# Critical width for current filamentation at constant total current

**Problem.** A model amorphous NbO$_x$ device is a film of thickness $d$ = 50 nm, width $w$ = 2 µm and length $L$ = 0.5 µm between equipotential electrodes. A source fixes the current at $I$ = 0.25 mA; the heat sink is at $T_0$ = 300 K. Temperature is uniform across the thickness, and the side edges pass neither heat nor charge. The following constants are assumed, so all results are the model's:

- field-independent conductivity $\sigma=\sigma_0e^{-\Theta/T}$, $\Theta=E_a/k_B$, with $\sigma_0$ = 10⁴ S/m and $E_a$ = 0.25 eV;
- effective lateral thermal conductivity $K$ = 10 W/(m K);
- heat loss per volume $H(T-T_0)$, with $H$ = 10¹⁴ W/(m³ K);
- heat capacity per volume $C$ = 2 × 10⁶ J/(m³ K).

Find the critical width, the growth time of the instability and the current at its onset.

**Solution.**

**What the source fixes.** Equipotential electrodes make the field $E$ laterally uniform. With $\langle\cdot\rangle$ the area average and $\nabla$ the lateral gradient,

$$C\,\partial_tT=K\nabla^2T+\sigma E^2-H(T-T_0),\qquad J\equiv\frac{I}{wL}=E\langle\sigma\rangle .$$

**Which state is perturbed.** A uniform steady state obeys $J^2=\sigma H(T-T_0)$. The right side rises monotonically above $T_0$, so each current gives one temperature. Here $J$ = 2.50 × 10⁸ A/m² gives $T$ = 396 K, $\sigma$ = 6.54 S/m and $E=J/\sigma$ = 3.83 × 10⁷ V/m, or $Ed$ = 1.91 V.

**Where the current constraint enters.** Add a small temperature perturbation $\theta$ and write $\sigma'=d\sigma/dT=\sigma\Theta/T^2$. Fixed current requires $\delta E=-E\sigma'\langle\theta\rangle/\sigma$, so to first order

$$C\,\partial_t\theta=K\nabla^2\theta+(E^2\sigma'-H)\theta-2E^2\sigma'\langle\theta\rangle .$$

Insulating edges select the modes $\theta\propto e^{\gamma t}\cos(n\pi x/w)\cos(m\pi y/L)$, with $n,m=0,1,2,\dots$

**Why the source cannot stop a filament.** The uniform mode has $\langle\theta\rangle=\theta$, hence $C\gamma_{00}=-(E^2\sigma'+H)<0$: it decays. Every other mode averages to zero and leaves $E$ unchanged, while redistributing the current density by $E\sigma'\theta$. For these modes

$$C\gamma_{nm}=E^2\sigma'-H-K\pi^2\left(\frac{n^2}{w^2}+\frac{m^2}{L^2}\right).$$

**Where the factor π comes from.** Since $w>L$, the least damped lateral mode is $(1,0)$, half a wavelength across the width, heating one edge and cooling the other. It grows when

$$\boxed{w>w_c=\pi\sqrt{\frac{K}{E^2\sigma'-H}}},\qquad\text{provided } E^2\sigma'>H .$$

Here $E^2\sigma'$ = 1.77 × 10¹⁴ W/(m³ K), so

$w_c$ = π [10 W/(m K) ÷ 7.72 × 10¹³ W/(m³ K)]$^{1/2}$ = **1.13 µm**.

Because $L<w_c<w<2w_c$, this is the single growing mode. Its growth time is

$1/\gamma_{10}$ = 2 × 10⁶ J/(m³ K) ÷ 5.26 × 10¹³ W/(m³ K) = **38.0 ns**.

**What the proviso means.** Define $r=E^2\sigma'/H=\Theta(T-T_0)/T^2$, using the steady heat balance. Differentiating $E^2=H(T-T_0)/\sigma$ and $J^2=\sigma H(T-T_0)$ along the uniform branch gives

$$\frac{d\ln E}{d\ln J}=\frac{1-r}{1+r}.$$

The proviso $r>1$ is therefore negative differential resistance of that branch.

**Why filamentation starts later.** Instability needs $r>b$, where $b=1+\pi^2K/(Hw^2)$ = 1.25. The lower root of $r=b$ is

$$T_b=\frac{\Theta}{2b}\left(1-\sqrt{1-\frac{4bT_0}{\Theta}}\right),$$

giving $T_b$ = 354 K and an onset current $wL\sqrt{\sigma(T_b)H(T_b-T_0)}$ = **0.122 mA**. Replacing $b$ by 1 gives the onset of negative differential resistance, 0.0883 mA. Between these currents the differential resistance is negative, yet lateral heat conduction keeps the uniform state linearly stable.

How does the critical width change as the current rises? The plot shows $w_c$ against $I$ for the fixed electrode area $wL$, with the material constants and $T_0$ unchanged: $w_c$ grows without bound as $I$ falls toward 0.0883 mA, where negative differential resistance begins, and drops below the device width $w$ = 2 µm at 0.122 mA. The uniform state is unstable where the curve lies below that width, as at the operating current of 0.25 mA, where $w_c$ = 1.13 µm.

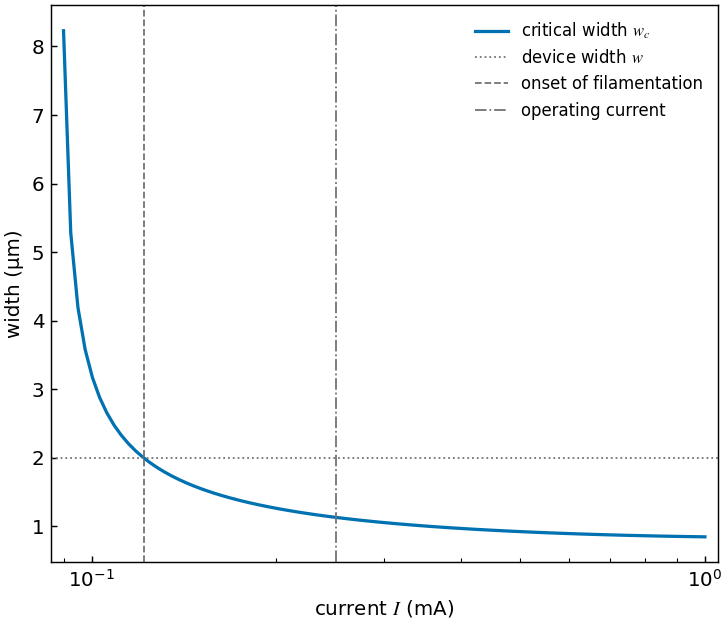

